# Which ripples does a hard pad remove from a wafer that can bend?

## Question

I am modelling the polishing of a (001) silicon wafer, 775 µm thick, that an air-backed membrane presses onto a hard pad. If I take the wafer as rigid and the pad as a bed of springs with stiffness $k_p$ per area, a bump of height $h$ carries an extra pressure $k_p h$ whatever its width. Once the wafer has a bending stiffness $D$, I can form a length $(D/k_p)^{1/4}$.

Is $2\pi$ times this length the boundary between ripples that are polished away and ripples that stay? Which dimensionless groups control the answer, and what happens when each is small or large?

## Answer

With air backing, $\lambda_c=2\pi(D/k_p)^{1/4}$ is the wavelength at which a ripple feels half the rigid-wafer pressure. Longer ripples are mostly taken up by bending, and their pressure tends to a $\lambda^{-4}$ law. The boundary between removed and surviving ripples is a second length, which also depends on how much silicon is polished off.

### 1. Model and pressure response

The premises are these:

- The wafer is a laterally infinite, linearly elastic thin (Kirchhoff) plate of thickness $d$, without in-plane load or inertia.
- When unloaded, its back face is flat and its front face carries a ripple $h\cos qx$ of wavelength $\lambda=2\pi/q$, with $h\ll d$ and $qh\ll1$.
- Pad and backing are beds of independent linear springs, with pressure per displacement $k_p$ and $k_b$. Contact is unbroken, transmits no shear and has mean pressure $P_0$.

Count $h$ positive toward the pad and the deflection $w\cos qx$ positive away from it, and let $p\cos qx$ be the pad pressure in excess of $P_0$. Air at uniform pressure pushes equally on every point however the wafer deflects, so an air-backed membrane without tension has $k_b=0$.

The pad is compressed by $h-w$ beyond its mean. The plate equation sets $D$ times the fourth derivative of the deflection equal to the net load, so

$$p=k_p(h-w),\qquad Dq^4w=p-k_bw .$$

Solving these gives

$$p=hk_p\,\frac{Dq^4+k_b}{Dq^4+k_b+k_p},\qquad w=\frac{hk_p}{Dq^4+k_b+k_p}. \tag{1}$$

In terms of the stiffness $S=p/w=Dq^4+k_b$ of the backed wafer, this is the rule for two springs in series:

$$\frac hp=\frac1{k_p}+\frac1S. \tag{2}$$

A soft pad, $k_p\ll S$, gives $p=hk_p(1-k_p/S+\dots)$, whose first term is your rigid-wafer result. A hard pad, $k_p\gg S$, gives $p=hS(1-S/k_p+\dots)$. Stiffening the pad therefore raises $p$ at every wavelength, but not beyond $hS$.

### 2. Dimensional analysis

Linearity makes $p/h$ a function of $q$, $D$, $k_p$ and $k_b$. Here $D$ is a force times a length, $q$ is an inverse length, and $p/h$, $k_p$ and $k_b$ are forces per length cubed. Five quantities built from two dimensions form three groups:

$$T=\frac{p}{k_ph},\qquad u=q\ell=\frac{\lambda_c}{\lambda},\qquad \beta=\frac{k_b}{k_p},$$

where $\ell=(D/k_p)^{1/4}$ and $\lambda_c=2\pi\ell$. Equation (1) becomes

$$T=\frac{u^4+\beta}{1+u^4+\beta},\qquad \frac wh=1-T. \tag{3}$$

The mean pressure supplies a vertical scale, the mean pad compression $\delta=P_0/k_p$. Four further groups enter in sections 5 to 7: the mean removed depth $\Delta$ through $N=\Delta/\delta$, the amplitude through $\eta=h/\delta$, a membrane tension $\gamma$ through $\tau=\gamma/\sqrt{Dk_p}$, and the thickness through $\chi=d/\ell$.

### 3. Limits in wavelength and backing stiffness

**Wavelength.** Expanding $1-T=1/(1+\beta+u^4)$ as a geometric series gives

$$T=\frac{\beta}{1+\beta}+\frac{u^4}{(1+\beta)^2}+\dots\qquad(u^4\ll1+\beta),$$

$$T=1-\frac1{u^4}+\frac{1+\beta}{u^8}+\dots\qquad(u^4\gg1+\beta).$$

The response rises monotonically with $u$ from the floor $\beta/(1+\beta)$ to 1, and it is halfway between them at $u^4=1+\beta$. Air backing removes the floor and leaves a fourth-order high-pass filter:

$$T=\frac{1}{1+(\lambda/\lambda_c)^4}. \tag{4}$$

This equals $9/10$ at $\lambda_c/\sqrt3$, $1/2$ at $\lambda_c$ and $1/10$ at $\sqrt3\,\lambda_c$, so the transition spans a factor of 3 in wavelength. For long ripples $T=u^4-u^8+\dots$ and $w\to h$. The wafer then bends until its front face lies nearly flat on the pad and the ripple appears on its back face, which is what it means for a ripple to be followed.

**Backing.** At fixed $u$ the two limits are

$$T=\frac{u^4}{1+u^4}+\frac{\beta}{(1+u^4)^2}+\dots\qquad(\beta\ll1+u^4),$$

$$T=1-\frac1\beta+\frac{1+u^4}{\beta^2}+\dots\qquad(\beta\gg1+u^4).$$

For $\beta\ll1$ the backing term overtakes the bending term at $u^4\approx\beta$, which defines a second crossover

$$\lambda_b=2\pi(D/k_b)^{1/4}=\lambda_c\,\beta^{-1/4}.$$

A soft backing thus has three regimes: $T\approx1$ for $\lambda\ll\lambda_c$, $T\approx(\lambda_c/\lambda)^4$ for $\lambda_c\ll\lambda\ll\lambda_b$, and $T\approx\beta$ for $\lambda\gg\lambda_b$. A stiff backing, $\beta\gg1$, restores the rigid-wafer pressure at every wavelength, because $1-T\le1/(1+\beta)$.

### 4. Numbers for the silicon wafer

Let the wavevector make an angle $\theta$ with [100] in the (001) plane. A layer of the bent plate has a strain $\epsilon$ along the wavevector and none along the crests. Zero stress normal to the wafer fixes the normal strain at $-(C_{12}/C_{11})\epsilon$. With these strains the elastic energy density of a cubic crystal is $\tfrac12M\epsilon^2$, where

$$M=C_{11}-\frac{C_{12}^2}{C_{11}}+\frac{C_{12}+2C_{44}-C_{11}}{2}\sin^22\theta .$$

Since $\epsilon$ is the curvature times the distance from the midplane, integration over the thickness gives $D=Md^3/12$. Hence

$$\lambda_c\propto M^{1/4}\,d^{3/4}\,k_p^{-1/4}.$$

I use the compiled values $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018). For the hard pad I assume $k_p$ = 100 MPa/mm, and I assume a mean pressure $P_0$ = 20 kPa, so that $\delta$ = 200 nm. Results that contain an assumed parameter belong to this model.

| Wavevector | $M$ (GPa) | $D$ (N m) | $\ell$ (mm) | $\lambda_c$ (mm) |
|---|---|---|---|---|
| [100] | 141 | 5.47 | 2.72 | 17.1 |
| [110] | 170 | 6.58 | 2.85 | 17.9 |

The fourth root reduces a difference of 20% in modulus to 4.7% in cutoff. All further numbers refer to [100].

### 5. Removed depth and amplitude

Take Preston's law as a premise: the local removal rate is proportional to the local pressure, with the same coefficient and sliding speed everywhere. Take also $\Delta\ll d$, so that $D$ is held constant. While the mean surface recedes by $\mathrm d\Delta$, a crest recedes by $(1+p/P_0)\,\mathrm d\Delta$. Therefore

$$\frac{\mathrm dh}{\mathrm d\Delta}=-\frac{p}{P_0}=-\frac{T}{\delta}\,h,\qquad h=h_0\,e^{-NT},$$

where $h_0$ is the initial amplitude. Call a ripple removed once it has fallen to $h_0/e$. By equation (2), the depth this takes is

$$\Delta_e=\frac{\delta}{T}=\frac{P_0}{k_p}+\frac{P_0}{Dq^4+k_b}. \tag{5}$$

For air backing and a removal of 1 µm, which is $N$ = 5.0, equations (4) and (5) give:

| $\lambda$ (mm) | $T$ | $\Delta_e$ (µm) | $h/h_0$ |
|---|---|---|---|
| 5 | 0.993 | 0.201 | 0.00699 |
| 10 | 0.895 | 0.223 | 0.0114 |
| 20 | 0.348 | 0.576 | 0.176 |
| 40 | 0.0322 | 6.21 | 0.851 |
| 80 | 0.00208 | 96.3 | 0.990 |

The 20 mm ripple is longer than $\lambda_c$ and is nevertheless removed.

**Small depth.** For $N\ll1$ the fraction lost is $NT-\tfrac12N^2T^2+\dots$, which to first order is a copy of the pressure filter. Because $T<1$, no ripple is removed while $N\le1$.

**Large depth.** For $N>1$ and air backing, the condition $NT=1$ puts the boundary at

$$\lambda_e=\lambda_c\,(N-1)^{1/4}. \tag{6}$$

Your length is this boundary when $N=2$, that is, when the removed depth is twice the mean pad compression. For $N\gg1$,

$$\lambda_e=2\pi\left(\frac{D\Delta}{P_0}\right)^{1/4}\left(1-\frac1{4N}+\dots\right).$$

The pad stiffness has dropped out of the leading term, and doubling $\lambda_e$ costs 16 times the depth. In the model, $\lambda_e$ is 24.2 mm after 1 µm and 45.2 mm after 10 µm. At the first depth, the limit $k_p\to\infty$ raises it to 25.5 mm.

The surviving fraction $h/h_0=e^{-NT}$ is plotted against wavelength for four removed depths $\Delta=N\delta$, with air backing, $\lambda_c$ = 17.1 mm and $\delta$ = 200 nm held fixed. The curve for $N=1/2$ stays above $1/e$ at every wavelength, and the curve for $N=2$ crosses that level exactly at $\lambda_c$. Removing 1 µm and then 10 µm moves the crossing $\lambda_e$ out to 24.2 mm and 45.2 mm, although the pressure filter has not changed.

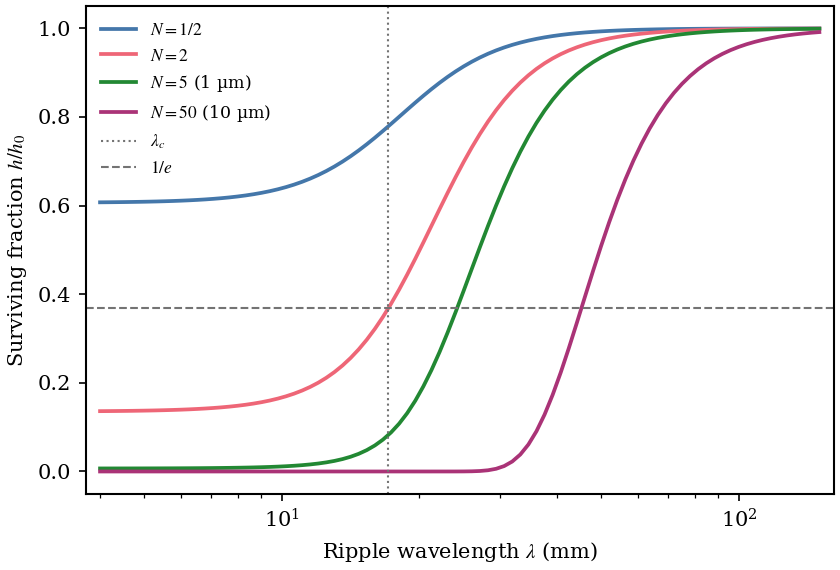

With a spring backing, equation (5) is bounded by $P_0/k_p+P_0/k_b$, so this depth removes every wavelength. For an assumed $k_b$ = 5 MPa/mm, or $\beta$ = 0.050, the bound is 4.2 µm. With air backing $\Delta_e$ grows as $\lambda^4$ without bound.

**Amplitude.** Unbroken contact with the pad requires $|p|\le P_0$, which is $h\le\delta/T=\Delta_e$. The third column of the table is thus also the contact limit on the amplitude; the premise $h\ll d$ must hold as well. For $\eta\le1$ contact holds at every wavelength. For $\eta>1$ and air backing it holds for $\lambda\ge\lambda_c(\eta-1)^{1/4}$, a limit that tends to $2\pi(Dh/P_0)^{1/4}$ at large $\eta$. Since $h$ decreases during polishing, contact that holds at the start persists.

### 6. Membrane tension

Let the air-backed membrane carry a tension $\gamma$ per length and slide on the back face without leaving it. Its curvature adds a restoring pressure $\gamma q^2w$, so $S=Dq^4+\gamma q^2$ and

$$T=\frac{u^4+\tau u^2}{1+u^4+\tau u^2}.$$

The half-pressure point solves $u^4+\tau u^2=1$, a quadratic in $u^2$, and lies at

$$\frac{\lambda_{1/2}}{\lambda_c}=\left(\frac{\sqrt{\tau^2+4}+\tau}{2}\right)^{1/2}.$$

For $\tau\ll1$ this ratio is $1+\tau/4+\dots$. For $\tau\gg1$ tension sets the cutoff:

$$\lambda_{1/2}=2\pi\sqrt{\gamma/k_p}\,\left(1+\frac1{2\tau^2}+\dots\right).$$

The tension and bending terms of $S$ are equal at $\lambda_\gamma=2\pi\sqrt{D/\gamma}$. For small $\tau$, the $\lambda^{-4}$ tail of the filter turns into a $\lambda^{-2}$ tail beyond that wavelength. An assumed $\gamma$ = 100 N/m gives $\tau$ = 1.35 × 10⁻⁴ and lengthens the cutoff by the fraction 3.4 × 10⁻⁵.

### 7. Wafer thickness

To obtain the dependence on $\xi=qd=\chi u$, replace the thin plate by an elastic layer in plane strain, with the wavevector along [100] and air backing without tension. Let $z$ run from the back face, $z=0$, to the front face, $z=d$. A stress function $f(z)\cos qx$ satisfies equilibrium with

$$\sigma_{xx}=f''\cos qx,\qquad\sigma_{zz}=-q^2f\cos qx,\qquad\sigma_{xz}=qf'\sin qx .$$

Hooke's law gives $M\epsilon_{xx}=\sigma_{xx}-(C_{12}/C_{11})\sigma_{zz}$, the same relation with $x$ and $z$ exchanged, and an engineering shear strain $\sigma_{xz}/C_{44}$. Compatibility of these strains requires

$$f''''-2\rho q^2f''+q^4f=0,\qquad\rho=\frac{M}{2C_{44}}-\frac{C_{12}}{C_{11}},$$

and the compiled constants give $\rho$ = 0.500. Put $a=\sqrt{(1+\rho)/2}$ and $b=\sqrt{(1-\rho)/2}$. The back face carries no ripple load, so $f=f'=0$ there, which leaves the two solutions

$$\sinh aqz\,\sin bqz,\qquad b\sinh aqz\,\cos bqz-a\cosh aqz\,\sin bqz .$$

Their coefficients follow from $f'=0$ and $q^2f=p$ at the front face. Zero shear strain on that face gives its displacement as $w=-f'''(d)/(Mq^2)$. The stiffness to be used in equation (2) is then

$$S=Mq\,\frac{a^{-2}\sinh^2a\xi-b^{-2}\sin^2b\xi}{a^{-1}\sinh2a\xi+b^{-1}\sin2b\xi}. \tag{7}$$

For small $\xi$ the numerator is $\tfrac13\xi^4(1+2\rho\xi^2/15+\dots)$ and the denominator is $4\xi(1+\rho\xi^2/3+\dots)$. For large $\xi$ the growing exponentials dominate both. The limits are

$$S=Dq^4\left(1-\frac{\rho\xi^2}{5}+\dots\right)\qquad(\xi\ll1),$$

$$S=\frac{Mq}{2a}\left[1+O(e^{-2a\xi})\right]\qquad(\xi\gg1).$$

The leading terms cross at $\xi^3=6/a$, or $\lambda_d=2\pi d\,(a/6)^{1/3}$. Well below this wavelength the thickness drops out of $S$. Where also $S\gg k_p$, $1-T=k_p/(k_p+S)$ tends to $ak_p\lambda/(\pi M)$, which vanishes in proportion to $\lambda$ instead of $\lambda^4$.

The half-pressure condition $S=k_p$ now gives

$$\lambda_{1/2}=\lambda_c\left(1-\frac{\rho\chi^2}{20}+\dots\right)\quad(\chi\ll1),\qquad\lambda_{1/2}\to\frac{\pi M}{ak_p}\quad(\chi\gg1).$$

The model has $\chi$ = 0.285. The leading correction shortens the cutoff by 0.203%, and solving $S=k_p$ with the whole of equation (7) shortens it by 0.208%. At the shortest tabulated wavelength, 5 mm, equation (7) changes $T$ from 0.9927 to 0.9918.

### 8. Where the crossovers lie

For the 775 µm wafer and the assumed parameters, with the spring backing and the tension each added separately, the crossovers are ordered as follows.

| Crossover | Balance | Wavelength (mm) |
|---|---|---|
| $\lambda_d$ | surface indentation against plate bending | 2.55 |
| $\lambda_c$ | bending against the pad | 17.1 |
| $\lambda_e$ | decay to $1/e$ after 1 µm, air backing | 24.2 |
| $\lambda_b$ | bending against the spring backing | 36.1 |
| $\lambda_\gamma$ | bending against membrane tension | 1470 |